Dear colleague,

You asked what a negative charge-transfer energy does to the ligand field of copper in NaCuO$_2$. Counting Na$^+$ and O$^{2-}$ leaves Cu$^{3+}$, formally $d^8$, with two holes in the $d$ shell. I solve the one-hole problem by two methods and then add the second hole. The model, assumed throughout, is one square CuO$_4$ unit with oxygens at $\pm x$ and $\pm y$, all at distance $R$.

## Conventions and result

Energies are hole energies. The configuration $d^9$ lies at zero for every $d$ orbital, and $d^{10}\underline{L}$, with the hole on the ligands, lies at $\Delta$. Write $V_\sigma=(pd\sigma)$ and $V_\pi=(pd\pi)$. The two orbitals of interest mix with the ligands through

$$T_\sigma=\sqrt3\,V_\sigma\ \ (x^2-y^2),\qquad T_\pi=2V_\pi\ \ (xy).$$

In a regular octahedron these orbitals belong to $e_g$ and $t_{2g}$, with the same couplings. I take $T_\sigma^2>T_\pi^2>0$. With $S_i=\sqrt{\Delta^2/4+T_i^2}$, the lowest hole state of each symmetry has energy and $d$ weight

$$E_i=\frac{\Delta}{2}-S_i,\qquad w_i=\frac12\left[1+\frac{\Delta}{\sqrt{\Delta^2+4T_i^2}}\right].$$

An electron's orbital energy is minus the hole energy, so the covalent field splitting is $10Dq=E(xy)-E(x^2-y^2)$, taken between the two states that are mainly $d$. For $T_i^2\ll\Delta^2$,

$$10Dq\approx\frac{3V_\sigma^2-4V_\pi^2}{\Delta}.$$

It scales as $R^{-7}$ if $V_\sigma,V_\pi\propto R^{-7/2}$ (Harrison's scaling) and $\Delta$ is fixed. For $\Delta<0$ the lowest hole state is mainly ligand, and $10Dq$ is negative: the field is inverted.

## First derivation: two configurations and a rotation

**Couplings.** Seen along $x$, the orbital $x^2-y^2$ is $\frac{\sqrt3}{2}$ of a $\sigma$ orbital, $3x^2-r^2$, plus a $\delta$ part that does not couple to $p$. Along $y$ the amplitude is $-\frac{\sqrt3}{2}$. Let $p_1,\dots,p_4$ be the $p_\sigma$ orbitals at $+x,+y,-x,-y$, all oriented alike relative to copper. The normalized combination that couples is

$$L_\sigma=\tfrac12(p_1-p_2+p_3-p_4),\qquad T_\sigma=4\cdot\tfrac12\cdot\tfrac{\sqrt3}{2}V_\sigma=\sqrt3\,V_\sigma .$$

The orbital $xy$ is purely $\pi$ along each bond, with amplitude of magnitude 1. Its partner is

$$L_\pi=\tfrac12\left[p_y(+x)+p_x(+y)-p_y(-x)-p_x(-y)\right],$$

and four equal terms give $T_\pi=4\cdot\frac12V_\pi=2V_\pi$. Ligand combinations orthogonal to $L_i$ do not couple to the $d$ orbital in question.

**Rotation.** In the basis $(d^9,\,d^{10}\underline L)$ each symmetry has

$$H=\begin{pmatrix}0&T\\T&\Delta\end{pmatrix}.$$

Put $\psi=\cos\theta\,|d^9\rangle-\sin\theta\,|d^{10}\underline L\rangle$. The off-diagonal element with the orthogonal state vanishes when

$$\cos2\theta=\frac{\Delta}{\sqrt{\Delta^2+4T^2}},\qquad \sin2\theta=\frac{2T}{\sqrt{\Delta^2+4T^2}} .$$

The energy is then

$$E=-T\sin2\theta+\frac{\Delta}{2}(1-\cos2\theta)=\frac\Delta2-\frac12\sqrt{\Delta^2+4T^2},$$

and the $d$ weight is $\cos^2\theta=\frac12(1+\cos2\theta)$, as stated. The orthogonal state lies at $\Delta/2+S$ and has $d$ weight $\sin^2\theta$.

**Splitting.** The lowest $x^2-y^2$ and the lowest $xy$ state are separated by

$$\Omega=S_\sigma-S_\pi=\frac{3V_\sigma^2-4V_\pi^2}{S_\sigma+S_\pi}>0 .$$

For $\Delta>0$ these states are mainly $d$, so $10Dq=\Omega$. For $\Delta<0$ the upper states are mainly $d$, and $10Dq=S_\pi-S_\sigma=-\Omega$. When $T_i^2\ll\Delta^2$, $S_\sigma+S_\pi\to|\Delta|$, and both cases become $(3V_\sigma^2-4V_\pi^2)/\Delta$.

**Distance.** Since $dT_i^2/d\ln R=-7T_i^2$, we have $dS_i/d\ln R=-7T_i^2/(2S_i)$. Inserting $T_i^2=S_i^2-\Delta^2/4$ gives

$$n=-\frac{d\ln\Omega}{d\ln R}=\frac72\left[1+\frac{\Delta^2}{4S_\sigma S_\pi}\right].$$

Weak mixing gives $n\to7$, while $\Delta=0$ gives $n=7/2$.

## Second derivation: angular overlap and elimination of the ligands

This route builds no ligand combinations and diagonalizes no configuration matrix.

**Angular overlap.** Write a real $d$ orbital as $\hat r\cdot M\hat r$, with $M$ symmetric and traceless and $\mathrm{tr}\,M^2=\frac32$. For a ligand in direction $n$ and a unit vector $u\perp n$, the average over the sphere

$$\langle(\hat r\cdot M\hat r)(\hat r\cdot a)(\hat r\cdot b)\rangle=\tfrac{2}{15}\,a\cdot Mb$$

together with the normalization factor 5 gives a $\sigma$ amplitude $n\cdot Mn$ and a $\pi$ amplitude $\frac{2}{\sqrt3}u\cdot Mn$. Summing products of couplings over all ligand $p$ orbitals,

$$F_{MN}=\sum_n\left\{(n\cdot Mn)(n\cdot Nn)V_\sigma^2+\tfrac43\left[Mn\cdot Nn-(n\cdot Mn)(n\cdot Nn)\right]V_\pi^2\right\}.$$

For $x^2-y^2$, $M=\frac{\sqrt3}{2}\mathrm{diag}(1,-1,0)$. Each of the four ligands has $(n\cdot Mn)^2=|Mn|^2=\frac34$, so $F_\sigma=3V_\sigma^2$. For $xy$, $M$ has the elements $M_{xy}=M_{yx}=\frac{\sqrt3}{2}$. Each ligand has $n\cdot Mn=0$ and $|Mn|^2=\frac34$, so $F_\pi=4V_\pi^2$. Ligands at $\pm z$ have $Mn=0$ for both orbitals, which is why the octahedron gives the same values.

The elements $F_{MN}$ linking these two orbitals to each other or to the remaining $d$ orbitals vanish. For $x^2-y^2$ with $z^2$, the $x$ and $y$ ligands cancel. In the other pairs, $Mn$ and $Nn$ are perpendicular and at least one of $n\cdot Mn$, $n\cdot Nn$ is zero.

**Elimination.** Let $c$ be the $d$ amplitude and $b_k$ the amplitude on ligand orbital $k$, with coupling $V_k$:

$$Ec=\sum_kV_kb_k,\qquad (E-\Delta)b_k=V_kc .$$

At $E=\Delta$ the second equation forces $c=0$, so states with $d$ character have $E\neq\Delta$. Eliminating $b_k$ gives

$$E(E-\Delta)=F,\qquad w=c^2=\frac{1}{1+F/(E-\Delta)^2}=\frac{E-\Delta}{2E-\Delta}.$$

The lower root is $E=\Delta/2-\sqrt{\Delta^2/4+F}$. Inserting it into $w$ gives $\frac12[1+\Delta/\sqrt{\Delta^2+4F}]$, as before.

**Inversion.** The two roots $E,E'$ satisfy $EE'=-F<0$ and $E+E'=\Delta$, so $w=|E'|/(|E|+|E'|)$. For $\Delta\neq0$ the mainly-$d$ root is therefore the smaller in magnitude, and its sign is opposite to that of $\Delta$. Subtracting the quadratic equations of the two symmetries gives, for the mainly-$d$ roots,

$$10Dq=E_\pi-E_\sigma=\frac{3V_\sigma^2-4V_\pi^2}{\Delta-E_\sigma-E_\pi}.$$

The denominator has the sign of $\Delta$, so $10Dq$ does too. For $|E_i|\ll|\Delta|$ it becomes $3e_\sigma-4e_\pi$, with angular-overlap parameters $e_\lambda=V_\lambda^2/\Delta$.

**Distance.** Differentiating $E^2-\Delta E=F$ with $F\propto R^{-7}$ gives $dE/d\ln R=-7wE$. Hence

$$n=7\,\frac{w_\pi E_\pi-w_\sigma E_\sigma}{E_\pi-E_\sigma},$$

which tends to 7 when both weights of the mainly-$d$ states tend to 1.

## Numbers for the model

I assume $|V_\sigma|=$ 1.3 eV, $|V_\pi|=$ 0.6 eV and $|\Delta|=$ 2.0 eV, and compare the two signs of $\Delta$.

| Quantity | $\Delta>0$ | $\Delta<0$ |
|---|---|---|
| $d$ weight, lowest $x^2-y^2$ state | 0.703 | 0.297 |
| $d$ weight, lowest $xy$ state | 0.820 | 0.180 |
| $\Omega$ (eV) | 0.902 | 0.902 |
| $10Dq$ (eV) | 0.902 | −0.902 |

The weak-mixing formula would give a magnitude of 1.81 eV, too large by the factor $(S_\sigma+S_\pi)/|\Delta|=$ 2.01. The distance exponent is $n=$ 4.41.

For your spectra, note that $\Omega$ depends on $\Delta^2$. Within this model, the excitation energy from the lowest $x^2-y^2$ to the lowest $xy$ hole state cannot tell you the sign of $\Delta$; the $d$ weight can.

The lowest $xy$ hole state stays above the lowest $x^2-y^2$ state for either sign of $\Delta$, while in the upper pair the order is reversed. The mainly-$d$ pair is the lower one for $\Delta>0$ and the upper one for $\Delta<0$, so $10Dq$ changes sign with $\Delta$. The curves are the four one-hole energies $\Delta/2\pm S_i$ against $\Delta$, with $|V_\sigma|=$ 1.3 eV and $|V_\pi|=$ 0.6 eV held fixed.

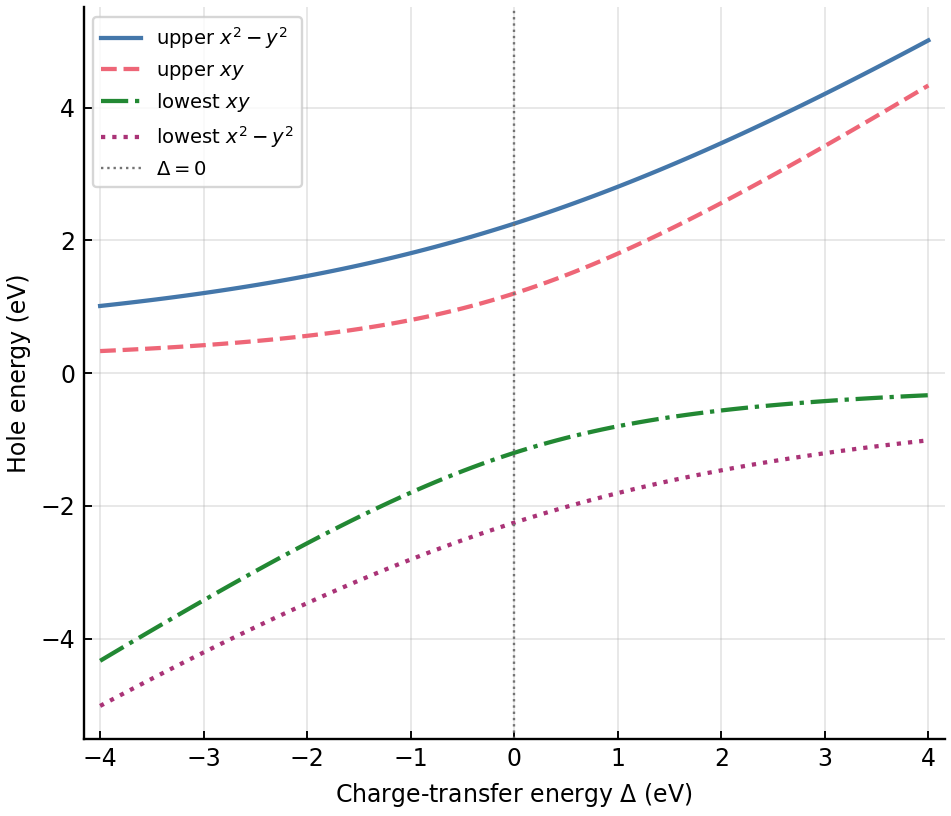

## The second hole

Put both holes, as a spin singlet, into $x^2-y^2$ and $L_\sigma$. Now let $\Delta$ be the energy of $d^9\underline L$ above $d^8$, and let $U$ be the repulsion of two $d$ holes, with no other repulsion. In the basis $(d^8,d^9\underline L,d^{10}\underline L^2)$,

$$H=\begin{pmatrix}0&t&0\\t&\Delta&t\\0&t&2\Delta+U\end{pmatrix},\qquad t=\sqrt2\,T_\sigma .$$

The factor $\sqrt2$ arises because either hole can hop. The weights stand in the ratio $1:E^2/t^2:E^2/(E-2\Delta-U)^2$.

Without $d^{10}\underline L^2$ this is the one-hole problem with $T^2\to2T^2$, and for $\Delta<0$ its lowest energy is below $-|t|$. By the variational principle, adding $d^{10}\underline L^2$ cannot raise that energy. Thus $E^2>t^2$, and $d^9\underline L$ outweighs $d^8$ for any $U$.

With the same $V_\sigma$, $\Delta=-$2.0 eV and an assumed $U=$ 8.0 eV, the weights of $d^8$, $d^9\underline L$ and $d^{10}\underline L^2$ are 0.258, 0.661 and 0.0810. In this model, formal Cu$^{3+}$ is mainly $d^9$ with a hole on oxygen.

## What each route assumes

**Both routes** take

- an isolated unit with orthonormal orbitals;
- $d$ levels that are degenerate before mixing, so no electrostatic field;
- one $\Delta$ for all ligand orbitals, with no hopping between ligands;
- no spin–orbit coupling;
- for the distance law, fixed $\Delta$ and $V_\sigma,V_\pi\propto R^{-7/2}$.

**The first route** also uses the square symmetry at the outset: four equal bonds at right angles fix $L_\sigma$ and $L_\pi$ and reduce each symmetry to two configurations. Its weak-mixing formula needs $T_i^2\ll\Delta^2$.

**The second route** needs couplings that are sums over separate bonds, each with $\sigma$ and $\pi$ parts. It uses the geometry only to evaluate $F$ and to show that the elements linking different $d$ orbitals vanish. In a distorted unit with equal bond lengths, the same elimination gives $E(E-\Delta)c=Fc$, with $F$ a five-by-five matrix and $c$ a vector. Its weak-mixing formula needs $|E_i|\ll|\Delta|$ for the mainly-$d$ roots.